\section*{The inspection decision and its cost}

A lot of $N$ high-bandwidth memory (HBM) dies waits to be stacked. Each die can be checked first, at a price, or passed to stacking unchecked, at the risk that it is defective. We seek the inspection plan with the least mean cost under four premises.

\begin{enumerate}
\item \emph{Stable process.} Let $X_i=1$ if die $i$ is defective and $X_i=0$ if it is good. The $X_i$ are independent, and each equals 1 with the same known probability $p$, where $0<p<1$. We write $q=1-p$.
\item \emph{Error-free check.} Checking die $i$ costs $k_1>0$, reveals $X_i$ and leaves the die unharmed. There is no setup cost.
\item \emph{Additive escape cost.} Every defective die is eventually found and replaced by a verified good die, at a cost $k_0$ that is the same before and after stacking. A defective die that enters stacking unchecked, called an escape, costs a further $k_2>0$. The costs of several escapes add.
\item \emph{Admissible plan.} A plan checks dies one at a time, each at most once, and may stop at any moment and pass the rest. Its choices may depend on the results obtained so far and on random numbers that are independent of the dies. It has no other information.
\end{enumerate}

The fourth premise covers checking a fixed fraction, sampling followed by screening of rejected lots, and sequential sampling. Let $I_i=1$ if the plan checks die $i$ at some stage and $I_i=0$ otherwise. The replacement cost $k_0\sum_i X_i$ is the same for every plan, so we leave it out of the comparison. The remaining cost of the lot is
\begin{equation}
C=\sum_{i=1}^{N}\bigl[k_1 I_i+k_2(1-I_i)X_i\bigr].
\label{eq:cost}
\end{equation}
With $\mathrm{E}$ denoting the mean over lots and over the plan's random numbers, Deming's all-or-none rule states that
\begin{equation}
\min_{\text{plans}}\mathrm{E}[C]=N\min(k_1,\,pk_2).
\label{eq:rule}
\end{equation}
The minimum is reached by checking no die if $p<k_1/k_2$ and by checking every die if $p>k_1/k_2$. At $p=k_1/k_2$ all plans have the same mean cost. Partial sampling is therefore never strictly better than the better of the two extremes.

\section*{First derivation: accounting die by die}

This route computes the mean cost of an arbitrary plan and then minimises it. The term in Eq.~\eqref{eq:cost} that needs care is the product $I_iX_i$, because the decision to check a die may depend on results from the same lot.

Fix the plan's random numbers and the states of all dies other than die $i$. Now run the plan twice, once with $X_i=0$ and once with $X_i=1$. As long as die $i$ has not been checked, the two runs see the same results and make the same choices. Either both runs reach die $i$ or neither does. Hence $I_i$ is a function of the random numbers and of the other dies, and it does not change with $X_i$.

By the first and fourth premises, $X_i$ is independent of all those quantities. It is therefore independent of $I_i$, and the mean of the product factorises:
\begin{equation}
\mathrm{E}[I_iX_i]=p\,\mathrm{E}[I_i].
\label{eq:factor}
\end{equation}
In words, a die that the plan selects is as likely to be defective as one that it passes. Taking the mean of one term of Eq.~\eqref{eq:cost} gives
\begin{equation}
\mathrm{E}\bigl[k_1I_i+k_2(1-I_i)X_i\bigr]
=pk_2+(k_1-pk_2)\,\mathrm{E}[I_i].
\label{eq:onedie}
\end{equation}
Define the mean inspected fraction
\begin{equation}
f=\frac{1}{N}\sum_{i=1}^{N}\mathrm{E}[I_i],\qquad 0\le f\le 1.
\label{eq:fraction}
\end{equation}
Summing Eq.~\eqref{eq:onedie} over the lot and dividing by $N$ yields the mean cost per die,
\begin{equation}
\bar c=\frac{\mathrm{E}[C]}{N}=pk_2+(k_1-pk_2)f=(1-f)\,pk_2+f\,k_1.
\label{eq:line}
\end{equation}
Sample sizes, acceptance numbers and stopping rules thus enter the mean cost through the single number $f$. Every plan lies on the straight line from no inspection, with $f=0$ and cost $pk_2$, to full inspection, with $f=1$ and cost $k_1$.

The slope of this line is $k_1-pk_2$. For $p<k_1/k_2$ the slope is positive and the minimum is at $f=0$. For $p>k_1/k_2$ it is negative and the minimum is at $f=1$. For $p=k_1/k_2$ the line is flat. Both endpoints are admissible plans, which proves Eq.~\eqref{eq:rule}.

Subtracting the minimum from Eq.~\eqref{eq:line} gives the penalty per die for using any other plan:
\begin{equation}
\bar c-\min(k_1,pk_2)=
\begin{cases}
f\,(k_1-pk_2), & p\le k_1/k_2,\\
(1-f)\,(pk_2-k_1), & p\ge k_1/k_2.
\end{cases}
\label{eq:penalty}
\end{equation}
Away from the break-even point, this penalty is strictly positive for every plan with $0<f<1$.

\section*{Second derivation: backward induction}

This route treats inspection as a sequence of decisions and constructs the best plan from the end of the lot backwards. Suppose that $r$ dies remain unchecked, and let $H$ be the history of choices and results so far. Money already spent is unaffected by later choices, so define $V(r,H)$ as the least mean cost still to come. With no die left, $V(0,H)=0$.

The history fixes the states of the checked dies. The choices in it add no information about the other dies, since they were made from those results and from independent random numbers. The probability of a pattern of good and defective dies is a product with one factor per die, and conditioning on $H$ divides out the factors of the checked dies. A given pattern with $j$ defectives among the remaining $r$ dies therefore has probability $p^jq^{r-j}$, whatever the history.

For $r\ge1$ two actions are available. The first is to stop and pass all $r$ dies, at a mean cost
\begin{equation}
G(r)=k_2\sum_{j=0}^{r}j\binom{r}{j}p^jq^{r-j}
=k_2\,rp\,(p+q)^{r-1}=rpk_2.
\label{eq:stop}
\end{equation}
Here we used $j\binom{r}{j}=r\binom{r-1}{j-1}$ for $j\ge1$ and the binomial theorem.

The second action is to check one more die. This costs $k_1$ and extends the history to $H_{\mathrm d}$ (die defective) with probability $p$ or to $H_{\mathrm g}$ (die good) with probability $q$. The best continuation from either history has, by definition, the cost $V$ with $r-1$ dies left. A random choice between actions gives a weighted mean of their costs and cannot beat the cheaper one. Hence
\begin{equation}
V(r,H)=\min\bigl\{G(r),\;k_1+pV(r-1,H_{\mathrm d})+qV(r-1,H_{\mathrm g})\bigr\},
\label{eq:bellman}
\end{equation}
where the minimum also runs over the choice of the next die.

The starting value $V(0,H)=0$ does not depend on the history. If the values for $r-1$ dies do not depend on it, the right side of Eq.~\eqref{eq:bellman} depends neither on the history nor on which die is chosen. By induction we may drop $H$ for every $r$, and $p+q=1$ leaves
\begin{equation}
V(r)=\min\{G(r),\;k_1+V(r-1)\},\qquad V(0)=0.
\label{eq:recursion}
\end{equation}
A test result thus has no effect on the best next decision. We solve Eq.~\eqref{eq:recursion} in three cases, each by induction from $r=0$.

\emph{Case $pk_2<k_1$.} Suppose that $V(r-1)=(r-1)pk_2$. The cost of checking minus the cost of stopping is
\begin{equation}
k_1+(r-1)pk_2-rpk_2=k_1-pk_2>0.
\label{eq:caselow}
\end{equation}
Stopping is strictly better, and $V(r)=rpk_2$. At $r=N$ the best plan stops before its first check.

\emph{Case $pk_2>k_1$.} Suppose that $V(r-1)=(r-1)k_1$. The same difference is now
\begin{equation}
k_1+(r-1)k_1-rpk_2=r(k_1-pk_2)<0.
\label{eq:casehigh}
\end{equation}
Checking is strictly better for every $r\ge1$, and $V(r)=rk_1$. The best plan continues until no die is left.

\emph{Case $pk_2=k_1$.} Both actions cost $rk_1$ at every stage, so every sequence of decisions has the same mean cost.

The three cases together give $V(N)=N\min(k_1,pk_2)$, which is Eq.~\eqref{eq:rule}, with the same optimal plans as before.

\section*{A model lot of memory dies}

Take a model line with assumed costs, in arbitrary cost units, of 0.6 per check and 120 per escape. The break-even defective fraction $k_1/k_2$ is then 0.50\,\%. For a lot of 600 dies, compare the two extremes with a plan that checks a sample of $n$ dies, here 60. This plan passes the rest if the sample contains no defective and checks the whole lot otherwise. Its acceptance probability and mean inspected fraction are
\begin{equation}
P_{\mathrm a}=q^n,\qquad
f=\frac{nP_{\mathrm a}+N(1-P_{\mathrm a})}{N}.
\label{eq:plan}
\end{equation}
The table gives the mean cost per die from Eq.~\eqref{eq:line} at the break-even point and at two assumed defective fractions, one on each side of it.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ (\%) & $P_{\mathrm a}$ & $f$ & No inspection & Sampling & Full inspection\\
\hline
0.2 & 0.887 & 0.202 & 0.240 & 0.313 & 0.600\\
0.5 & 0.740 & 0.334 & 0.600 & 0.600 & 0.600\\
1.2 & 0.485 & 0.564 & 1.440 & 0.966 & 0.600\\
\hline
\end{tabular}
\end{center}

In the first row, sampling costs 43.6 units per lot more than no inspection, by Eq.~\eqref{eq:penalty}. In the last row it costs 220 units per lot more than full inspection. In the middle row the three plans tie.

Can another sample size beat the better extreme at some defective fraction? The figure shows the mean cost per die $\bar c$ against $p$ for the two extremes and for samples of 20, 60 and 180 dies, with $N$ = 600, $k_1$ = 0.6 and $k_2$ = 120 held fixed. All five curves cross at the break-even fraction of 0.50\,\%, and on either side of it every sampling curve lies between the two extremes, so it costs more than the cheaper one.

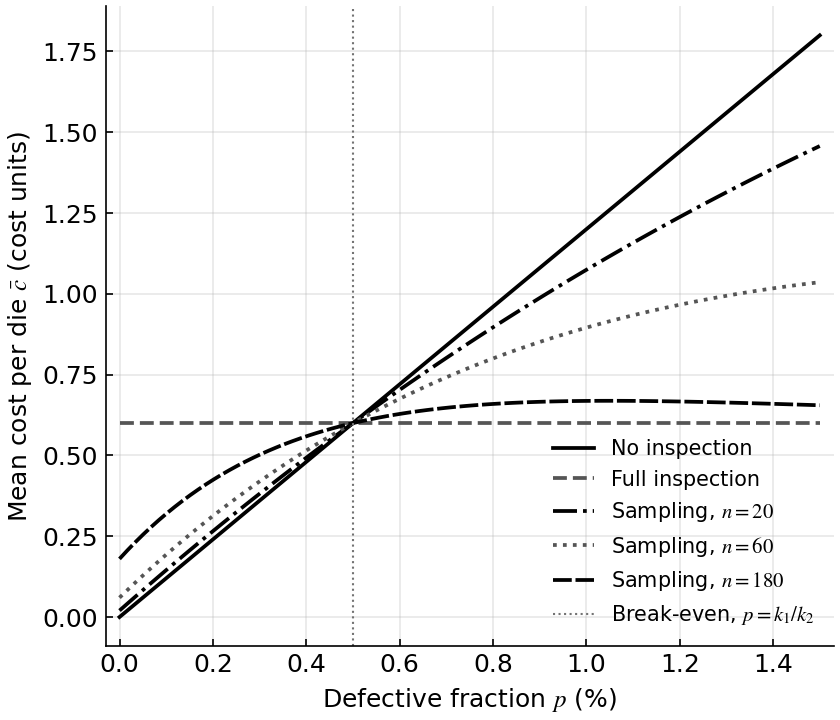

\section*{What each route assumes}

Both routes use mean cost as the criterion, a known $p$, an error-free check with a constant price, and a plan that learns about a die by checking it. They differ in how they use independence and additivity.

\subsection*{The accounting route}

The first route needs the cost to be a sum over dies, and it uses independence in one place, Eq.~\eqref{eq:factor}. Without that step, $\mathrm{E}[I_iX_i]=p\,\mathrm{E}[I_i]+\mathrm{Cov}(I_i,X_i)$, and Eq.~\eqref{eq:line} becomes
\begin{equation}
\bar c=pk_2+(k_1-pk_2)f-\frac{k_2}{N}\sum_{i=1}^{N}\mathrm{Cov}(I_i,X_i).
\label{eq:cov}
\end{equation}
It is thus sufficient that selection be uncorrelated with the state of the selected die. A plan that chooses its dies in advance meets this condition even when the dies are correlated with one another, so the rule holds within that class of plans.

The route also allows independent dies to have different known probabilities $p_i$, assigned for example by wafer position. Equation~\eqref{eq:onedie} then holds with $p_i$ in place of $p$. Minimising term by term, one checks the dies with $p_i>k_1/k_2$ and passes those with $p_i<k_1/k_2$.

\subsection*{The induction route}

The second route needs a finite lot, so that the induction has a starting point. It also needs the cost of stopping to depend on the history through $r$ alone. Additivity enters afterwards, through the form of $G(r)$ in Eq.~\eqref{eq:stop}, and can be replaced by another cost law.

Let the lot be the $m$ dies assigned to one stack. Keep the replacement cost as before, but charge the loss $k_2$ once if the stack contains any escape, however many. The $r$ unchecked dies are all good with probability $q^r$, so
\begin{equation}
G(r)=k_2(1-q^r)=pk_2\,(1+q+\dots+q^{r-1}).
\label{eq:stack}
\end{equation}
The ratio $G(r)/r$ is the average of the first $r$ terms of a decreasing sequence, so it decreases with $r$. Therefore $G(r-1)\ge(1-1/r)\,G(r)$, and
\begin{equation}
k_1+G(r-1)\ge\frac{1}{r}\,(rk_1)+\Bigl(1-\frac{1}{r}\Bigr)G(r)\ge\min\{rk_1,G(r)\}.
\label{eq:bound}
\end{equation}
If $V(r-1)=\min\{(r-1)k_1,G(r-1)\}$, Eq.~\eqref{eq:recursion} makes $V(r)$ the least of $G(r)$, $rk_1$ and $k_1+G(r-1)$. Equation~\eqref{eq:bound} removes the third candidate, so by induction $V(m)=\min\{mk_1,G(m)\}$. The best plan is again all or none. For $mk_1<k_2$, solving $G(m)=mk_1$ gives the break-even fraction
\begin{equation}
p_{\mathrm s}=1-\Bigl(1-\frac{mk_1}{k_2}\Bigr)^{1/m},
\label{eq:stackthreshold}
\end{equation}
above which full inspection is best. With the model costs and an assumed stack of 12 dies, $p_{\mathrm s}$ is 0.514\,\%, higher than the 0.500\,\% of the additive law.

\subsection*{The shared premise of a stable process}

For plans that react to results, neither route can replace independence by knowledge of the long-run defective fraction. Consider a model in which a lot is entirely defective with probability $p$ and entirely good otherwise. The two extremes still cost $Npk_2$ and $Nk_1$ per lot. Now check one die, pass the rest if it is good, and check the rest if it is defective. No defective escapes, and
\begin{equation}
\mathrm{E}[C]=k_1\bigl[1+p(N-1)\bigr].
\label{eq:correlated}
\end{equation}
At $p=k_1/k_2$ and with the lot size and costs above, this is 2.40 units per lot, against 360 for either extreme.

In the first route, each of the other $N-1$ dies now has $I_i=X_i$ and contributes a covariance $pq$ to Eq.~\eqref{eq:cov}. In the second, the first result changes the cost of stopping, so the history cannot be dropped from Eq.~\eqref{eq:bellman}. At $p=k_1/k_2$, sampling pays in this model because one die carries information about the others. Under the first premise it carries none, and comparing $p$ with $k_1/k_2$ settles the decision.